# Built-in field and lithium diffusion in acceptor-doped silicon

I want the effective diffusivity of Li⁺ in silicon at 500 °C, in a region that acceptors keep nearly intrinsic. My model has these inputs:

- acceptor concentration $N_A$: 5 × 10¹⁷ cm⁻³, uniform and immobile
- local lithium concentration $C$: 5.2 × 10¹⁷ cm⁻³
- intrinsic carrier concentration $n_i$ at this temperature: an assumed 10¹⁷ cm⁻³

**Premises.** Lithium is a mobile, singly charged donor. All donors and acceptors are ionised, and they do not pair. The electrons and holes obey Boltzmann statistics and share a flat Fermi level, so $np=n_i^2$ with uniform $n_i$. The region is quasi-neutral. The lithium ions obey the Einstein relation, with a diffusivity $D$ that does not depend on $C$.

**Conventions.** $q>0$ is the elementary charge, $\phi$ the electrostatic potential and $E=-d\phi/dx$ the field. $J$ is the particle flux of lithium, and $D_\text{eff}$ is defined by $J=-D_\text{eff}\,dC/dx$.

## First attempt (wrong: it ends at twofold enhancement)

**W1.** The flux is diffusion plus drift:

$$J=-D\frac{dC}{dx}+\frac{qD}{kT}\,C\,E .$$

**W2.** Each lithium donor gives one electron, so I set $n=C$.

**W3.** With the Fermi level flat, $n\propto e^{q\phi/kT}$, and therefore

$$\frac{qE}{kT}=-\frac{d\ln n}{dx}=-\frac1C\frac{dC}{dx}.$$

**W4.** The drift term then equals the diffusion term, and I get

$$D_\text{eff}=2D \qquad\text{(wrong here)}.$$

## The symptom

The answer contains no $N_A$, although the acceptors carry nearly as much charge as the lithium. So I put $n=C$ back into the charge balance. With $p=n_i^2/C$, the net charge density divided by $q$ is

$$p+C-n-N_A=\frac{n_i^2}{C}-N_A .$$

For my inputs this is −4.81 × 10¹⁷ cm⁻³. Its magnitude is 92.5 % of the lithium concentration itself. The attempt contradicts the quasi-neutrality that I had assumed.

## The faulty line

It is W2. An electron given up by lithium can fill an acceptor state instead of staying in the conduction band, and thermal generation supplies carriers as well. W1 stands, and so does the first equality in W3. What I need is the response of $\ln n$ to $C$ under the full charge balance.

## Mended derivation

Quasi-neutrality reads $n+N_A=p+C$. With $p=n_i^2/n$ it becomes

$$n-\frac{n_i^2}{n}=C-N_A .$$

I differentiate at fixed $N_A$ and $n_i$:

$$\left(1+\frac{n_i^2}{n^2}\right)dn=dC .$$

The bracket equals $(n+p)/n$, so

$$\frac{d\ln n}{dC}=\frac{1}{n+p}.$$

The sum of the carrier concentrations follows from their difference and their product:

$$(n+p)^2=(n-p)^2+4np=(C-N_A)^2+4n_i^2 .$$

Since $N_A$ is uniform, $n$ depends on position through $C$ alone, and the field is given by

$$\frac{qE}{kT}=-\frac{1}{n+p}\frac{dC}{dx}.$$

Inserted into W1, this gives

$$J=-D\left[1+\frac{C}{n+p}\right]\frac{dC}{dx},$$

and hence

$$\boxed{D_\text{eff}=D\left[1+\frac{C}{\sqrt{(C-N_A)^2+4n_i^2}}\right]}$$

The sign is right: lithium drifts down its own concentration gradient, so the field adds to diffusion.

## Where twofold belongs

I write $h=D_\text{eff}/D$. For $N_A=0$,

$$h=1+\frac{C}{\sqrt{C^2+4n_i^2}}<2,$$

and $h$ tends to 2 when $C\gg 2n_i$. That is the limit which W2 had silently imposed.

With acceptors present, $h>2$ requires $C>n+p$. Squaring both positive sides and cancelling $C^2$ gives

$$C>\frac{N_A}{2}+\frac{2n_i^2}{N_A}.$$

For my inputs this threshold is 2.90 × 10¹⁷ cm⁻³, which lies below the lithium concentration.

To find the largest enhancement I differentiate at fixed $N_A$:

$$\frac{dh}{dC}=\frac{N_A^2+4n_i^2-N_AC}{\left[(C-N_A)^2+4n_i^2\right]^{3/2}} .$$

The derivative changes from positive to negative at $C_*=N_A+4n_i^2/N_A$, so this is the maximum, and there

$$h_\text{max}=1+\sqrt{1+\left(\frac{N_A}{2n_i}\right)^2}.$$

The maximum sits at 5.80 × 10¹⁷ cm⁻³ and reaches 3.69. The mechanism is visible in $C/(n+p)$. Near compensation few carriers remain, so a given change in $C$ shifts $\ln n$ strongly, while the many lithium ions all feel the resulting field.

With acceptors the enhancement rises above twofold and passes through a maximum, whereas without them it stays below 2 throughout. The plot shows $h$ against $C$ for $N_A$ = 5 × 10¹⁷ cm⁻³ and for $N_A=0$, both at $n_i$ = 10¹⁷ cm⁻³. Towards high lithium concentration the two curves approach the first attempt's value from opposite sides.

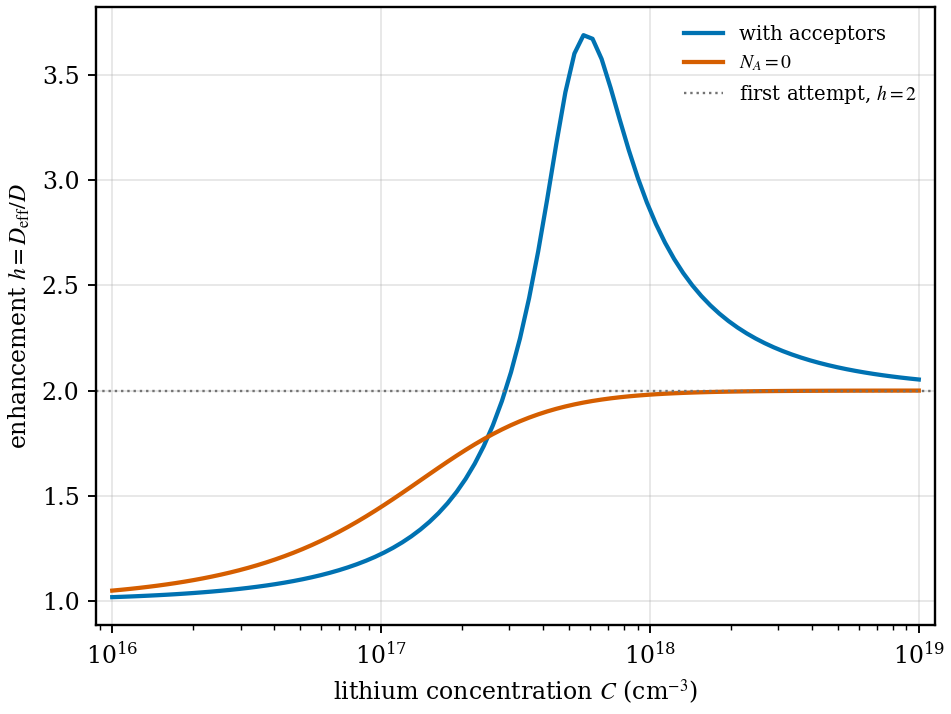

## Size of the error

At my lithium concentration the electron concentration is 1.10 × 10¹⁷ cm⁻³, or 1.10 times $n_i$. The carrier balance is thus nearly intrinsic even though $N_A$ exceeds $2n_i$. The enhancement is

$$h=1+\frac{C}{n+p},$$

which evaluates to **3.59**, not 2. For the same concentration gradient, the first attempt underestimates the lithium flux by 44.2 %.

"Nearly intrinsic" can also mean lightly doped, so I compare three cases with the same assumed $n_i$. The last column is the relative error of $D_\text{eff}$ when I insert $2D$.

| Case | $C$ (cm⁻³) | $N_A$ (cm⁻³) | $h$ | Error of $2D$ (%) |
|---|---:|---:|---:|---:|
| Nearly compensated | 5.2 × 10¹⁷ | 5 × 10¹⁷ | 3.59 | −44.2 |
| Same lithium, no acceptors | 5.2 × 10¹⁷ | 0 | 1.93 | 3.45 |
| Dilute lithium, no acceptors | 10¹⁶ | 0 | 1.05 | 90.5 |

The error changes sign: twofold is too small in the nearly compensated case of the table and too large in the dilute one. A nearly intrinsic electron concentration therefore does not fix the enhancement; I need $C$ as well as $n+p$.

### The same error as a time

I put a weak ripple on the lithium concentration,

$$C(x,t)=C_0+a(t)\cos kx,\qquad |a|\ll C_0,\quad |a|\ll n_i,$$

where $C_0$ is the lithium concentration used above. Continuity gives

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left[D_\text{eff}(C)\frac{\partial C}{\partial x}\right].$$

To first order in $a$, the variation of $D_\text{eff}$ drops out, because it multiplies a gradient that is already of order $a$. What remains is

$$\frac{da}{dt}=-D_\text{eff}(C_0)\,k^2a,\qquad \tau=\frac{1}{D_\text{eff}(C_0)\,k^2}.$$

I take a ripple wavelength of 0.01 cm and an assumed $D$ of 10⁻⁷ cm²/s. The first attempt predicts a decay time of 12.7 s; the mended result gives 7.06 s. The ratio of the two times is $h/2$, here 1.79, and it does not depend on the assumed $D$.